Polaron Wigner crystal: ground-state energy and Lindemann melting

At low density, electrons in an ionic crystal can form a lattice of polarons. This guide derives the energy of that lattice per polaron and the density at which zero-point motion melts it. At each "Predict" line, stop and write down your answer before reading on.

CONVENTIONS AND PREMISES

Units are Gaussian. In SI, read e² as the squared elementary charge divided by 4π times the vacuum permittivity. The symbols ε0 and ε∞ are the static and high-frequency relative permittivities of the crystal. The electron has charge −e and band mass m, and n is the number of polarons per volume.

(a) The lattice is a linear, isotropic continuum whose longitudinal optical modes share one frequency ω_LO.
(b) The lattice cloud that follows an electron is modelled by one mass M_c, tied to the electron by a spring. The polaron mass is M_P = m + M_c.
(c) Each polaron sits in a sphere of radius R with 4πR³n/3 = 1, filled by a rigid uniform background of total charge +e. Every other sphere is replaced by its average charge distribution, taken as neutral and spherical, so it produces no field outside itself. Correlations between the displacements of different polarons are thereby dropped.
(d) The system is in its ground state, and ω_W, the frequency of the polaron in its sphere, is much smaller than ω_LO.
(e) The crystal melts when the root-mean-square displacement reaches a fixed fraction δ of R. This is the Lindemann criterion, taken here as a premise.

STEP 1. WHICH PERMITTIVITY SCREENS THE BACKGROUND?

Predict: does the electron feel the background through ε∞ or through ε0?

Let D be the field that the charges would produce in vacuum, and let p be the longitudinal lattice polarisation, scaled so that its coupling to D is −p·D. Apart from the kinetic energy of the lattice, the energy density is

w = D²/(8πε∞) − p·D + p²/(2κ).

For a static D the minimum lies at p = κD, where w = D²/(8πε∞) − κD²/2. By the definition of ε0 this must equal D²/(8πε0), so

κ = (1/ε∞ − 1/ε0)/(4π).

Now split the field into electron and background parts, D = D_e + D_b, and shift the polarisation: p = p′ + κD_b. Since D_b does not depend on time, the lattice kinetic energy keeps its form. Multiplying out, the terms linear in p′ and D_b cancel, and

w = [D_e²/(8πε∞) − p′·D_e + p′²/(2κ)] + D_e·D_b/(4πε0) + D_b²/(8πε0).

The bracket is the energy density of a lone electron with its lattice. Together with the kinetic energies it gives the free polaron, whose ground-state energy is called E_pol. The other two terms are the electron–background energy and the background self-energy. Both carry ε0, which answers the question.

STEP 2. THE ELECTROSTATIC ENERGY OF ONE SPHERE

Build up the background shell by shell. When it has radius r, its charge is e r³/R³, and the next shell brings 3e r² dr/R³. The self-energy is

U_bb = ∫₀ᴿ (e r³/R³)(3e r²/R³)/(ε0 r) dr = 3e²/(5ε0R).

For the electron at distance r from the centre, Gauss's law gives the background field D_b = e r/R³ inside the sphere. The potential at the surface is e/(ε0R). Integrating inwards from there,

φ(r) = e/(ε0R) + e(R² − r²)/(2ε0R³) = e(3R² − r²)/(2ε0R³).

Predict: what is the total constant, and is the electron pushed towards the centre or away from it?

The electron's energy is −eφ. Adding U_bb gives

U(r) = (3/5 − 3/2) e²/(ε0R) + e²r²/(2ε0R³) = −9e²/(10ε0R) + Kr²/2, with K = e²/(ε0R³).

K is positive, so the force points to the centre. The quadratic form holds for r < R. We continue it beyond R and check below how much probability lies there.

STEP 3. WHICH MASS OSCILLATES?

The spring K acts on the electron, yet the electron carries its cloud.

Predict: should the frequency contain m, M_c or their sum?

If the electron is held fixed, the linear lattice oscillates about a displaced equilibrium with its own frequency ω_LO. The spring between cloud and electron must therefore have the constant k = M_c ω_LO².

Let r and X be the coordinates of electron and cloud along one axis, both oscillating at frequency ω. The cloud's equation of motion, −M_c ω²X = k(r − X), gives

X = r ω_LO²/(ω_LO² − ω²).

Inserting this into the electron's equation, −mω²r = −Kr − k(r − X), gives

ω² [m + M_c/(1 − ω²/ω_LO²)] = K.

The square bracket is a frequency-dependent mass. For ω much smaller than ω_LO it becomes m + M_c = M_P, so the slow mode has

ω_W² = K/M_P = e²/(ε0 M_P R³).

There is also a fast mode, and we must check that its zero-point energy does not spoil the result. Clearing the denominator gives a quadratic equation for ω²:

mω⁴ − (M_P ω_LO² + K) ω² + K ω_LO² = 0.

The two roots add up to (M_P ω_LO² + K)/m. Subtracting the slow root, K/M_P to lowest order, leaves

ω₊² ≈ (M_P ω_LO² + M_c ω_W²)/m.

At K = 0 the fast mode belongs to the free polaron, so its zero-point energy is already in E_pol. Expanding the square root, switching on K raises ω₊ by

Δω₊ ≈ ω_W · [M_c/(2√(m M_P))] · (ω_W/ω_LO).

The slow frequency itself changes by a relative amount of second order in ω_W/ω_LO. At fixed masses, both corrections vanish relative to ω_W as ω_W/ω_LO → 0. This is where premise (d) enters.

STEP 4. THE ENERGY PER POLARON

In this limit the centre of mass of electron and cloud, with displacement u, is an isotropic three-dimensional oscillator of mass M_P and frequency ω_W.

Predict: how many quanta ħω_W does its ground state contribute?

Each of the three directions gives half a quantum. Adding the constant from Step 2 and the free-polaron energy,

E = E_pol − 9e²/(10ε0R) + (3/2)ħω_W.

Natural scales make the dependence on density visible. Define

a_P = ε0ħ²/(M_P e²), r_s = R/a_P, E_P = e²/(ε0 a_P).

Then e²/(ε0R) = E_P/r_s and ħω_W = E_P/r_s^(3/2), so that

E − E_pol = E_P [−9/(10 r_s) + 3/(2 r_s^(3/2))].

The zero-point term falls faster with r_s than the electrostatic term does.

STEP 5. THE SIZE OF THE ZERO-POINT MOTION

The ground-state probability density of the centre is proportional to exp(−M_P ω_W u²/ħ). Its second moment is

<u²> = 3ħ/(2M_P ω_W).

Predict: as the crystal is diluted, <u²> grows. Does <u²>/R² grow too?

From the definitions, M_P ω_W R²/ħ = √r_s. Therefore

<u²>/R² = 3/(2√r_s).

The relative displacement shrinks on dilution: R² grows as r_s², while <u²> grows as r_s^(3/2).

The same Gaussian settles the point left open in Step 2. In the variable t = u r_s^(1/4)/R, the probability density along the radius is (4/√π) t² exp(−t²). Integrating by parts from t = r_s^(1/4) to infinity gives the probability that the centre lies outside the sphere:

P_out = erfc(r_s^(1/4)) + (2/√π) r_s^(1/4) exp(−√r_s).

STEP 6. MELTING

Set <u²>/R² = δ² and solve for r_s:

r_s,c = 9/(4δ⁴).

The crystal satisfies the criterion for r_s > r_s,c, that is, for densities below a critical value n_c.

Predict: if M_P doubles at fixed ε0 and δ, by what factor does n_c change?

The critical radius is R_c = r_s,c a_P. With n_c = 3/(4πR_c³),

n_c = [16δ¹²/(243π)] · [M_P e²/(ε0ħ²)]³.

At fixed δ the melting density scales as (M_P/ε0)³. Doubling the polaron mass raises it by a factor of 8, while doubling the static permittivity lowers it by the same factor. A heavier polaron moves less, whereas stronger screening softens the spring that holds it.

NUMERICAL ILLUSTRATION: A MODEL BASED ON ANATASE TiO2

The compiled static permittivity of anatase along the c axis is ε0 = 22.7 (Gonzalez et al.; room temperature presumed). The isotropic model uses this value for all directions and keeps it fixed in the ground-state calculation.

The remaining parameters are assumed: a band mass of 1 free-electron mass, a polaron mass of 2 free-electron masses, an optical phonon energy ħω_LO of 100 meV and a Lindemann ratio δ = 0.4. The results are therefore those of the model.

First the scales:

a_P = 0.601 nm
E_P = 106 meV

Next the melting point:

r_s,c = 87.9
R_c = 52.8 nm
n_c = 1.62 × 10¹⁵ cm⁻³

Finally the energies at this density:

electrostatic term: −1.08 meV
ħω_W = 0.128 meV
zero-point term: 0.192 meV
E − E_pol = −0.889 meV

Predict: which premises can now be checked with numbers?

Slow motion: ω_W/ω_LO = 0.00128, which is below one hundredth. The shift of the fast mode from Step 3 changes the zero-point term by 0.045 percent.

Quadratic potential: P_out = 3.08 × 10⁻⁴, which is below one thousandth.

Continuum: the compiled lattice constants are a = 3.7845 Å and c = 9.5143 Å (Horn 1972, room temperature). R_c is more than ten times the longer one, and the sphere holds the volume of 4.52 × 10⁶ conventional unit cells.

For these parameters, the model predicts a polaron crystal below 1.62 × 10¹⁵ cm⁻³ and a melted state above it.

The Lindemann ratio δ is varied in the plot of the melting density n_c, with ε0 = 22.7 held fixed, for the assumed polaron mass of 2 free-electron masses and for twice that mass. Both curves rise steeply, so the predicted density depends strongly on the assumed δ = 0.4, marked by the vertical line. Doubling the mass raises n_c by the same factor of 8 at every δ, and the crystal lies below each curve.

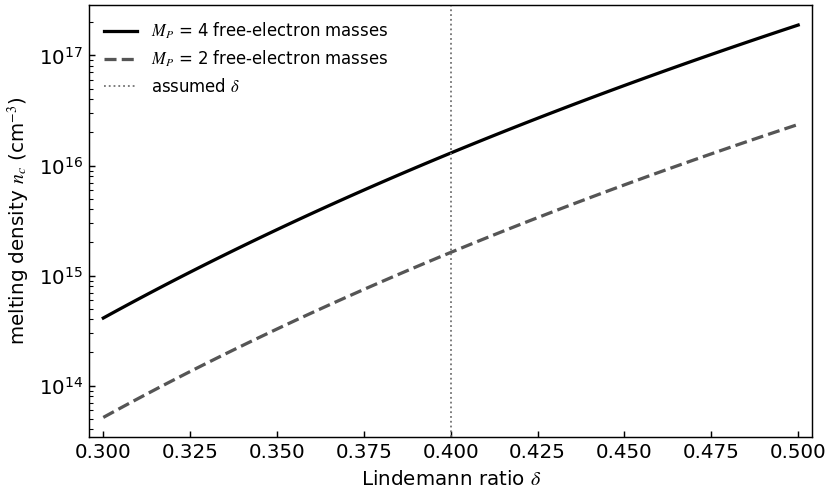

